# Decay of a transient thermal grating in a silicon membrane and in a half-space

## Problem

At $t=0$ a light pulse deposits the energy $Q_0+Q\cos qx$ per unit area in a solid. Here $q=2\pi/\Lambda$, $\Lambda$ is the grating period, and $Q_0\ge Q$. The coordinate $x$ runs along the surface and $z$ is the depth below it. The energy is distributed in depth with a profile $f(z)\ge0$, normalised to $\int f\,dz=1$. The solid is either a suspended membrane, $0\le z\le d$, or a half-space, $z\ge0$.

Use the following premises.

- Fourier's law holds, with constant principal conductivities $k_x$ and $k_z$ along $x$ and $z$ and a constant heat capacity per volume $C$. The diffusivities are $D_x=k_x/C$ and $D_z=k_z/C$.
- The deposited energy becomes heat instantaneously.
- The solid and the grating are laterally unbounded, and no heat crosses a free surface after the pulse.

The grating amplitude $A(t)$ is the coefficient of $\cos qx$ in the temperature rise at $z=0$.

| Quantity | Value | Status |
|---|---|---|
| Membrane thickness $d$ | 400 nm | given |
| Grating period $\Lambda$ | 10 µm | given |
| Modulated energy per area $Q$ | 1 J/m² | given |
| Conductivity of bulk silicon | 130 W/(m K) | compiled value (Ioffe Institute) |
| Heat capacity per volume $C$ | 1.6 × 10⁶ J/(m³ K) | assumed |

For the numbers, assume that both $k_x$ and $k_z$ equal the bulk conductivity, in the membrane as in the half-space. The numerical results belong to this model of silicon.

**(a)** Separate the lateral decay from the conduction in depth.

**(b)** Find $A(t)$ for a half-space heated at its surface.

**(c)** Find $A(t)$ for a membrane heated uniformly in depth. Find a time after which any other profile $f$ gives the same amplitude to within the fraction $\varepsilon=$ 0.01.

**(d)** Evaluate the time constants. Tabulate the amplitudes of the uniformly heated membrane, the surface-heated membrane and the surface-heated half-space at 0.1, 1, 10 and 50 ns.

**(e)** A second uniformly heated model membrane has the same $C$ and $\Lambda$ but an unknown $k_x$. It gives the made-up reading $A(t_2)/A(t_1)=$ 0.45 for $t_1=$ 10 ns and $t_2=$ 50 ns. Find $k_x$. What would the same evaluation return for the half-space of (d), and how must it be corrected?

## Solution

### (a) Separation of the lateral decay

Energy conservation and Fourier's law give, for the temperature rise $T$ at $t>0$,

$$C\,\frac{\partial T}{\partial t}=k_x\frac{\partial^2T}{\partial x^2}+k_z\frac{\partial^2T}{\partial z^2},$$

with $\partial T/\partial z=0$ at each free surface. The equation is linear, so $Q_0$ produces a term independent of $x$ that does not contribute to $A$. For the modulated part write

$$T=u(z,t)\,e^{-t/\tau}\cos qx,\qquad \frac1\tau=D_xq^2 .$$

The time derivative of the exponential contributes $-CT/\tau=-k_xq^2T$, which cancels the lateral conduction term. What remains is

$$\frac{\partial u}{\partial t}=D_z\frac{\partial^2u}{\partial z^2},\qquad u(z,0)=\frac QC f(z),\qquad A(t)=u(0,t)\,e^{-t/\tau}, \tag{1}$$

with $\partial u/\partial z=0$ at each free surface. The factor $e^{-t/\tau}$ is thus common to both geometries, and they differ in $u$.

### (b) Half-space heated at the surface

Introduce the cosine transform $\hat u(p,t)=\int_0^\infty u\cos pz\,dz$. Integrate by parts twice, using $\partial u/\partial z=0$ at $z=0$ and the vanishing of $u$ and its gradient at infinite depth. Equation (1) becomes

$$\frac{\partial\hat u}{\partial t}=-D_zp^2\hat u .$$

For surface heating the whole weight of $f$ lies just inside $z=0$, so $\hat u(p,0)=Q/C$. The inverse transform is a Gaussian integral:

$$u(z,t)=\frac2\pi\int_0^\infty\frac QC\,e^{-D_zp^2t}\cos pz\,dp=\frac{Q}{C\sqrt{\pi D_zt}}\exp\left(-\frac{z^2}{4D_zt}\right).$$

This satisfies $C\int_0^\infty u\,dz=Q$, which confirms the normalisation. Setting $z=0$ and using $C^2D_z=k_zC$ gives the half-space amplitude for $t>0$:

$$\boxed{A_{\mathrm h}(t)=\frac{Q\,e^{-D_xq^2t}}{\sqrt{\pi k_zCt}}} \tag{2}$$

The product $k_zCt$ has the unit W/(m K) × J/(m³ K) × s = J²/(m⁴ K²). Its root is in J/(m² K), so $A_{\mathrm h}$ is in kelvin. The conductivity $k_z$ enters the prefactor, while the shape of the decay, $t^{-1/2}e^{-t/\tau}$, is independent of it.

### (c) Membrane

The functions $\cos(n\pi z/d)$, with $n=0,1,2,\dots$, have zero slope at both faces. By (1), mode $n$ decays as $e^{-n^2t/t_z}$, where

$$t_z=\frac{d^2}{\pi^2D_z}.$$

The integral of $\cos^2(n\pi z/d)$ across the membrane is $d$ for $n=0$ and $d/2$ otherwise. Expanding the initial profile in these orthogonal modes therefore gives

$$A(t)=\frac{Q}{Cd}\,e^{-t/\tau}\left[1+2\sum_{n=1}^\infty f_n\,e^{-n^2t/t_z}\right],\qquad f_n=\int_0^d f(z)\cos\frac{n\pi z}{d}\,dz. \tag{3}$$

For uniform heating, $f=1/d$ and every $f_n$ with $n\ge1$ vanishes:

$$\boxed{A_{\mathrm m}(t)=\frac{Q}{Cd}\,e^{-D_xq^2t}} \tag{4}$$

No gradient in depth arises, so $k_z$ drops out and the decay is a single exponential.

For any other profile, $f\ge0$ and its normalisation imply $|f_n|\le1$. Since $n^2\ge n$, a geometric series bounds the departure from (4):

$$\left|\frac{A}{A_{\mathrm m}}-1\right|\le2\sum_{n=1}^\infty e^{-nt/t_z}=\frac{2}{e^{t/t_z}-1}.$$

The departure is therefore at most $\varepsilon$ for all

$$t\ge t_*=t_z\ln\left(1+\frac2\varepsilon\right). \tag{5}$$

Surface heating has $f_n=1$; call its amplitude $A_{\mathrm s}$. Poisson's summation formula, applied to the Gaussian series in (3), gives

$$A_{\mathrm s}(t)=A_{\mathrm h}(t)\left[1+2\sum_{m=1}^\infty e^{-m^2d^2/(D_zt)}\right]. \tag{6}$$

The surface-heated membrane thus follows the half-space law (2) for $t\ll d^2/D_z$ and the membrane law (4) for $t\gg t_z$.

### (d) Numbers

The diffusivity and the wavenumber are

$D_x=D_z=$ 130 W/(m K) ÷ [1.6 × 10⁶ J/(m³ K)] = 8.12 × 10⁻⁵ m²/s,

$q=2\pi/\Lambda=$ 6.28 × 10⁵ m⁻¹.

The lateral decay time is

$\tau=1/(D_xq^2)=$ 1 ÷ [8.12 × 10⁻⁵ m²/s × 3.95 × 10¹¹ m⁻²] = **31.2 ns**.

The time constant for equalisation in depth is

$t_z=$ 1.60 × 10⁻¹³ m² ÷ [$\pi^2$ × 8.12 × 10⁻⁵ m²/s] = **0.200 ns**.

Their ratio is $t_z/\tau=(k_x/k_z)(2d/\Lambda)^2=$ 0.00640. Equation (5) gives $t_*=$ **1.06 ns**, at which time the lateral factor $e^{-t/\tau}$ is still 0.967.

The initial amplitude of the uniformly heated membrane is

$Q/(Cd)=$ 1 J/m² ÷ [0.640 J/(m² K)] = **1.56 K**.

Equations (4), (3) with $f_n=1$, and (2) give the three amplitudes:

| $t$ (ns) | $A_{\mathrm m}$ (K) | $A_{\mathrm s}$ (K) | $A_{\mathrm h}$ (K) |
|---|---|---|---|
| 0.1 | 1.56 | 3.90 | 3.90 |
| 1 | 1.51 | 1.53 | 1.20 |
| 10 | 1.13 | 1.13 | 0.284 |
| 50 | 0.314 | 0.314 | 0.0352 |

In the first row $A_{\mathrm s}$ agrees with $A_{\mathrm h}$, as (6) requires. In the last two rows it agrees with $A_{\mathrm m}$, as (5) requires.

The surface-heated membrane first follows the $t^{-1/2}$ fall of the half-space, then levels off and joins the uniformly heated membrane, from which it differs by at most the fraction 0.01 after $t_*=$ 1.06 ns. The figure shows the three amplitudes against time on logarithmic axes for $d=$ 400 nm, $\Lambda=$ 10 µm and $Q=$ 1 J/m². Near $\tau=$ 31.2 ns the common lateral factor $e^{-t/\tau}$ bends all three curves downward.

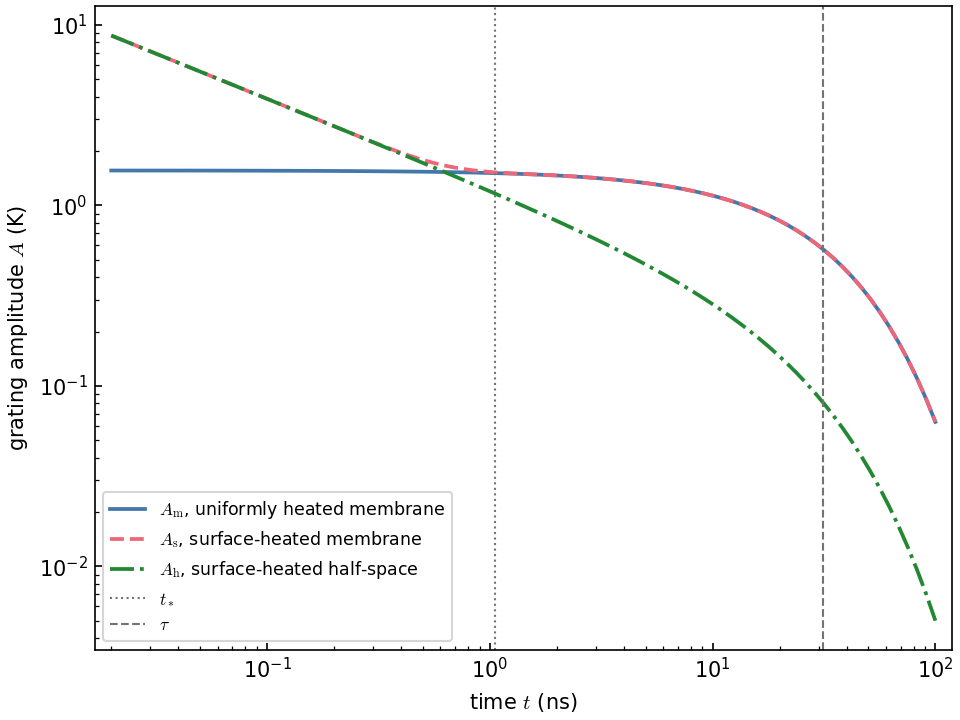

Dividing (2) by (4) gives $A_{\mathrm h}/A_{\mathrm m}=d/\sqrt{\pi D_zt}$. In the half-space the heat occupies a growing effective depth $\sqrt{\pi D_zt}$ in place of the fixed thickness $d$. The half-space amplitude is the smaller of the two after $t=d^2/(\pi D_z)=$ 0.627 ns.

### (e) Conductivity from two readings

The prefactor of (4) cancels in a ratio of amplitudes, so neither $Q$ nor $d$ is needed:

$$k_x=\frac{C}{q^2(t_2-t_1)}\ln\frac{A(t_1)}{A(t_2)}. \tag{7}$$

With $t_2-t_1=$ 40 ns, the factor before the logarithm is 101 W/(m K). The second membrane therefore has

$k_x=$ 101 W/(m K) × 0.799 = **80.9 W/(m K)**.

For the half-space, (2) gives instead

$$\ln\frac{A_{\mathrm h}(t_1)}{A_{\mathrm h}(t_2)}=D_xq^2(t_2-t_1)+\frac12\ln\frac{t_2}{t_1}.$$

Inserting this in (7) returns the apparent conductivity

$$k_{\mathrm{app}}=k_x+\frac{C\ln(t_2/t_1)}{2q^2(t_2-t_1)}.$$

For the half-space of (d),

$k_{\mathrm{app}}=$ 130 W/(m K) + 81.5 W/(m K) = **211.5 W/(m K)**,

which exceeds the model's $k_x$ by 62.7 %. The excess arises because (7) counts the fall in surface amplitude caused by conduction into the depth as lateral decay.

By (2), the product $\sqrt t\,A_{\mathrm h}(t)$ is a single exponential with time constant $\tau$. The correct evaluation for the half-space is therefore

$$k_x=\frac{C}{q^2(t_2-t_1)}\ln\frac{\sqrt{t_1}\,A_{\mathrm h}(t_1)}{\sqrt{t_2}\,A_{\mathrm h}(t_2)},$$

which returns 130 W/(m K), the conductivity assigned to the model.